# Field and exponential law of gate-induced drain leakage

An n-channel MOSFET in its off state can leak through the part of the drain that lies under the gate. The drain is positive with respect to the gate, so the bands there bend upward toward the oxide. Once they bend by more than the band gap, valence electrons near the surface face empty conduction states at the same energy deeper in the drain, and they can tunnel. Each such electron flows out through the drain contact, and the hole it leaves flows to the body.

The derivation below gives two results. The first is the surface field at the place where the bending equals $E_g/q$:

$$E_s=\frac{\varepsilon_{ox}}{\varepsilon_s t_{ox}}\left(V_{dg}+V_{fb}-\frac{E_g}{q}\right).$$

The second is the exponential law $\exp(-B/E_s)$ of the leakage, with a constant $B$ set by the gap and the tunnelling mass.

## Conventions

- $q>0$ is the elementary charge, and $V_{dg}$ is the drain voltage minus the gate voltage.
- $V_{fb}$ is the gate voltage minus the drain voltage at which the bands in the drain are flat.
- $x$ is the depth below the oxide interface, which lies at $x=0$.
- $F$ is the magnitude of the field in the semiconductor. The field points from the drain toward the gate.
- $\psi\ge 0$ is the upward band bending at the surface, expressed as a voltage.
- $\varepsilon_s$ and $\varepsilon_{ox}$ are the permittivities of semiconductor and oxide, and $t_{ox}$ is the oxide thickness.

## Premises

1. **Geometry.** Under the gate, a heavily doped n-type drain region lies below an undoped layer of the same semiconductor. The layer thickness $d$ grows from zero along the channel direction $y$ as $d=sy$. The slope $s$ is small, so each column at fixed $y$ is treated as one-dimensional. The wedge is taken to continue without end.
2. **Charge.** The undoped layer, the oxide and their interface carry no charge. Holes left by tunnelling are removed to the body and do not collect at the surface.
3. **Doped region.** The heavily doped region is an equipotential at the drain voltage. Its Fermi level lies at its conduction-band edge.
4. **Occupation.** Valence states in the layer are full, and conduction states above the band edge of the doped region are empty.
5. **Tunnelling.** Inside the gap an electron of energy $W$ decays with the constant $\kappa=\sqrt{2m(E_c-W)}/\hbar$, where $E_c$ is the local conduction-band edge and $m$ is one effective mass. The transmission is taken as the semiclassical exponential $T=\exp(-2\int\kappa\,dx)$, with unit prefactor. Energy is conserved, and motion parallel to the interface is left out.
6. **Supply.** The current per unit area and per unit energy is $C_0T$, with a constant $C_0$.

## Step 1: the field in one column

At flat band there is no potential drop in the layer or the oxide. There the gate voltage minus the drain voltage is $V_{fb}$. Under bias this difference is $-V_{dg}$, so it has been lowered by

$$V\equiv V_{dg}+V_{fb}.$$

The work functions do not change with bias. The whole of $V$ therefore appears as electrostatic drop across the layer and the oxide:

$$V=\psi+V_{ox}.$$

By Gauss's law the field is uniform in a region without charge. Hence $\psi=Fd$ in the layer and $V_{ox}=F_{ox}t_{ox}$ in the oxide. With no charge at the interface, the normal displacement is continuous:

$$\varepsilon_{ox}F_{ox}=\varepsilon_sF .$$

The oxide drop is then

$$V_{ox}=F\lambda,\qquad \lambda\equiv\frac{\varepsilon_s t_{ox}}{\varepsilon_{ox}} .$$

The length $\lambda$ is the thickness of semiconductor that would take the same voltage as the oxide at the same $F$. Inserting both drops into $V=\psi+V_{ox}$ gives

$$F(d)=\frac{V}{d+\lambda},\qquad \psi(d)=\frac{Vd}{d+\lambda}.$$

Their derivatives are

$$\frac{dF}{dd}=-\frac{V}{(d+\lambda)^2}<0,\qquad
\frac{d\psi}{dd}=\frac{V\lambda}{(d+\lambda)^2}>0 .$$

A thin layer thus has a strong field but little bending. A thick layer has more bending but a weaker field.

## Step 2: where tunnelling becomes possible

In the layer the conduction-band edge is

$$E_c(x)=E_c(d)+qF(d-x),$$

and the valence-band edge is $E_v(x)=E_c(x)-E_g$. The highest valence energy in the column is found at the surface:

$$E_v(0)=E_c(d)+q\psi-E_g .$$

The lowest conduction energy is $E_c(d)$. A valence electron finds a conduction state at its own energy if $E_v(0)\ge E_c(d)$, which means

$$q\psi(d)\ge E_g .$$

Since $\psi$ rises with $d$ from zero toward $V$, the equality is met at one thickness $d_*$, provided that $qV>E_g$. Setting $\psi(d_*)=E_g/q$ gives

$$V d_*=\frac{E_g}{q}(d_*+\lambda)
\quad\Rightarrow\quad
d_*=\frac{\lambda E_g/q}{V-E_g/q}.$$

Adding $\lambda$ yields

$$d_*+\lambda=\frac{\lambda V}{V-E_g/q}.$$

The field at this place is therefore

$$E_s\equiv F(d_*)=\frac{V}{d_*+\lambda}=\frac{V-E_g/q}{\lambda}
=\frac{\varepsilon_{ox}}{\varepsilon_st_{ox}}\left(V_{dg}+V_{fb}-\frac{E_g}{q}\right).$$

This is the field law. Because $F$ falls with $d$ and tunnelling requires $d\ge d_*$, $E_s$ is also the largest field in any column that permits tunnelling. Columns with a stronger field have $d<d_*$, and there the bands do not overlap in energy.

When the bias changes, the onset position moves along the wedge, while the bending at that position stays equal to $E_g/q$. This is why the same subtraction $E_g/q$ applies at every bias with $qV>E_g$.

## Step 3: the triangular barrier

Take a column with $d\ge d_*$ and an energy $W$ between $E_c(d)$ and $E_v(0)$. The electron leaves the valence band at the depth $x_1$ where $E_v(x_1)=W$. With $\xi=x-x_1$, the barrier seen along the path is

$$E_c-W=E_g-qF\xi .$$

It starts at $E_g$ and falls linearly to zero at

$$\xi=\ell=\frac{E_g}{qF}.$$

The barrier is a triangle of height $E_g$ and base $\ell$. Its end lies at the depth $x_1+\ell=[E_c(0)-W]/(qF)$. This does not exceed $d=[E_c(0)-E_c(d)]/(qF)$, because $W\ge E_c(d)$. The complete path therefore lies in the region of uniform field.

The tunnelling exponent is

$$2\int_0^{\ell}\kappa\,d\xi=\frac{2\sqrt{2m}}{\hbar}\int_0^{\ell}\sqrt{E_g-qF\xi}\;d\xi .$$

Substituting $v=E_g-qF\xi$, with $d\xi=-dv/(qF)$, turns the integral into

$$\frac{1}{qF}\int_0^{E_g}\sqrt v\,dv=\frac{2E_g^{3/2}}{3qF}.$$

The transmission is then

$$T=\exp\left(-\frac{B}{F}\right),\qquad
B=\frac{4\sqrt{2m}\,E_g^{3/2}}{3q\hbar}.$$

It does not depend on $W$, since every energy in the window meets a triangle of the same height and slope. $T$ rises with $F$, so the largest transmission along the wedge is the one at the onset position:

$$T_*=\exp\left(-\frac{B}{E_s}\right).$$

## Step 4: from transmission to total leakage

At $d=d_*$ the energy window has zero width. The current comes from the columns beyond it, and their contributions must be added. A column with $d>d_*$ has a window of width $q\psi(d)-E_g$. For a device of width $w$, and with $dy=dd/s$, the total current is

$$I=\frac{C_0w}{s}\int_{d_*}^{\infty}\left[q\psi(d)-E_g\right]e^{-B/F(d)}\,dd .$$

Define

$$L=d_*+\lambda=\frac{V}{E_s},\qquad \beta=\frac{B}{E_s},\qquad d=d_*+Lu .$$

Then $d+\lambda=L(1+u)$, and the local field becomes

$$F=\frac{E_s}{1+u},\qquad \frac{B}{F}=\beta(1+u).$$

For the window, write $\psi=V-F\lambda$ and use $E_s\lambda=V-E_g/q$:

$$q\psi-E_g=(qV-E_g)-\frac{qE_s\lambda}{1+u}=(qV-E_g)\frac{u}{1+u}.$$

The product of the window scale and the length scale simplifies to

$$(qV-E_g)L=qE_s\lambda\,\frac{V}{E_s}=qV\lambda .$$

With $dd=L\,du$ the current takes the form

$$I=\frac{C_0wq\lambda}{s}\,V\,g(\beta)\,e^{-B/E_s},\qquad
g(\beta)=\int_0^\infty\frac{u}{1+u}\,e^{-\beta u}\,du .$$

The exponential of the onset column has come out as a factor of the total current. What remains is the prefactor $Vg(\beta)$, whose strength can be bounded. For $u>0$,

$$u-u^2<\frac{u}{1+u}<u .$$

The left inequality holds because the difference of the two sides is $u^3/(1+u)$. Multiplying by $e^{-\beta u}$ and integrating gives

$$\frac{1}{\beta^2}-\frac{2}{\beta^3}<g(\beta)<\frac{1}{\beta^2}.$$

For $\beta>2$ the lower bound is positive, and the logarithm of the current obeys

$$\ln I=-\beta-2\ln\beta+\ln V+\text{const}+\delta,\qquad
\ln\left(1-\frac{2}{\beta}\right)<\delta<0 .$$

Here $I$ and $V$ are measured in fixed units. As $V$ approaches $E_g/q$ from above, $E_s$ goes to zero and $\beta$ grows without bound. Every other term that varies with bias then becomes small compared with $\beta$, so that $\ln I/\beta\to-1$. In this sense the leakage follows $\exp(-B/E_s)$, and the formula with $g(\beta)$ gives the prefactor within the stated premises.

## Step 5: what the law says about bias and oxide

Inserting $E_s$ into the exponent gives

$$\ln T_*=-\frac{B\lambda}{V_{dg}+V_{fb}-E_g/q}.$$

Plotted against $1/(V_{dg}+V_{fb}-E_g/q)$, the logarithm is a straight line of slope $-B\lambda$. Its derivative with respect to bias is

$$\frac{d\ln T_*}{dV_{dg}}=\frac{B\lambda}{(V_{dg}+V_{fb}-E_g/q)^2}=\frac{\beta}{V_{dg}+V_{fb}-E_g/q}.$$

The local voltage change per decade of $T_*$ is therefore

$$S=\ln(10)\,\frac{V_{dg}+V_{fb}-E_g/q}{\beta}.$$

Two design consequences follow:

- **Oxide thickness.** $\lambda$ is proportional to $t_{ox}$. Doubling $t_{ox}$ at fixed voltages and permittivities doubles the exponent and so replaces $T_*$ by $T_*^2$.
- **Band gap.** With the tunnelling mass, $V_{dg}$, $V_{fb}$, the permittivities and $t_{ox}$ held fixed, a smaller $E_g$ lowers $B$ and at the same time raises $E_s$. Both changes increase $T_*$.

## Numerical illustration: an InGaAs n-channel MOSFET in the off state

Consider a model InGaAs transistor with gate and source at 0 V and a channel assumed to be off. The oxide is 3 nm thick. The following parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| Band gap $E_g$ | 0.75 eV |
| Tunnelling mass $m/m_e$ | 0.04 |
| Relative permittivity of the semiconductor | 14 |
| Relative permittivity of the oxide | 10 |
| Flat-band voltage $V_{fb}$ | 0.2 V |

They give $\lambda=$ 4.20 nm and $B=$ 0.887 V/nm. With the gate at 0 V, $V_{dg}$ equals the drain voltage. At a drain voltage of 1.0 V,

$$V_{dg}+V_{fb}-\frac{E_g}{q}$$

is 0.450 V. Dividing by $\lambda$ gives the field $E_s$ in the table, which also lists the results for a drain voltage of 0.8 V.

| Quantity | Drain at 1.0 V | Drain at 0.8 V |
|---|---|---|
| $E_s$ (V/nm) | 0.107 | 0.0595 |
| Onset thickness $d_*=E_g/(qE_s)$ (nm) | 7 | 12.6 |
| $\beta=B/E_s$ | 8.28 | 14.9 |
| $T_*=e^{-\beta}$ | 2.53 × 10⁻⁴ | 3.36 × 10⁻⁷ |
| $g(\beta)$ | 0.0119 | 0.00399 |

At the higher drain voltage the local slope is $S=$ 0.125 V per decade of $T_*$. Raising the drain from 0.8 V to 1.0 V multiplies $T_*$ by 754. The prefactor $Vg(\beta)$ grows by a factor of 3.59, so the total leakage of the model rises by a factor of 2710. The exponential supplies the larger of the two factors.

The plot below shows the total leakage $I$ and the onset transmission $T_*$ against drain voltage, each divided by its own value at 0.8 V, with the gate at 0 V, the oxide 3 nm thick and the assumed parameters of the table held fixed. Both curves flatten as the drain voltage rises, because the voltage per decade grows with bias. The total leakage changes more steeply than $T_*$, and the gap between the curves is the change of the prefactor $Vg(\beta)$.

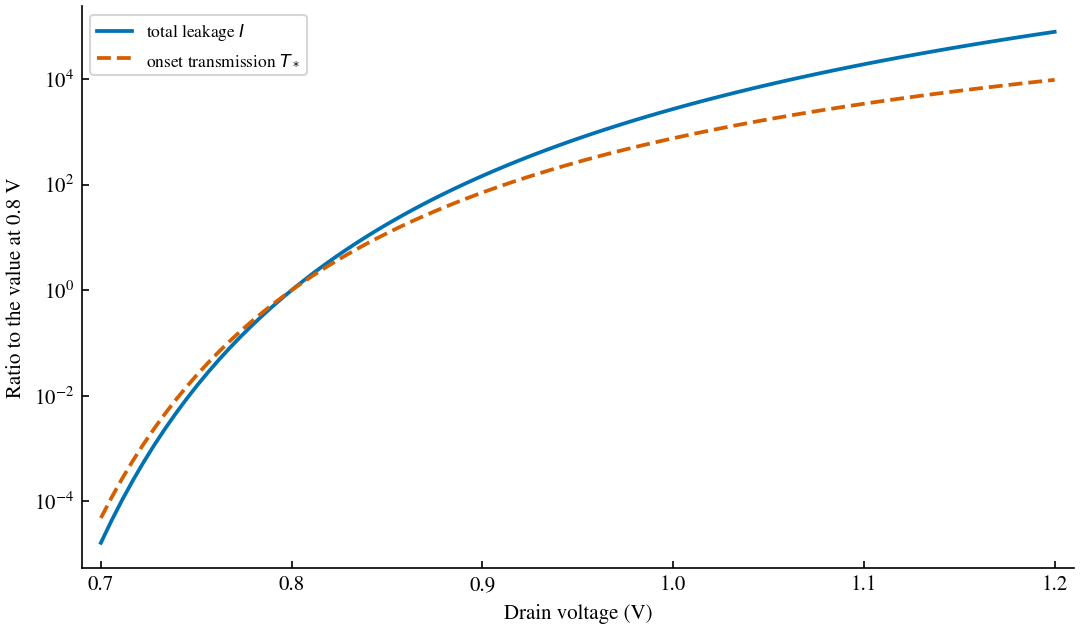

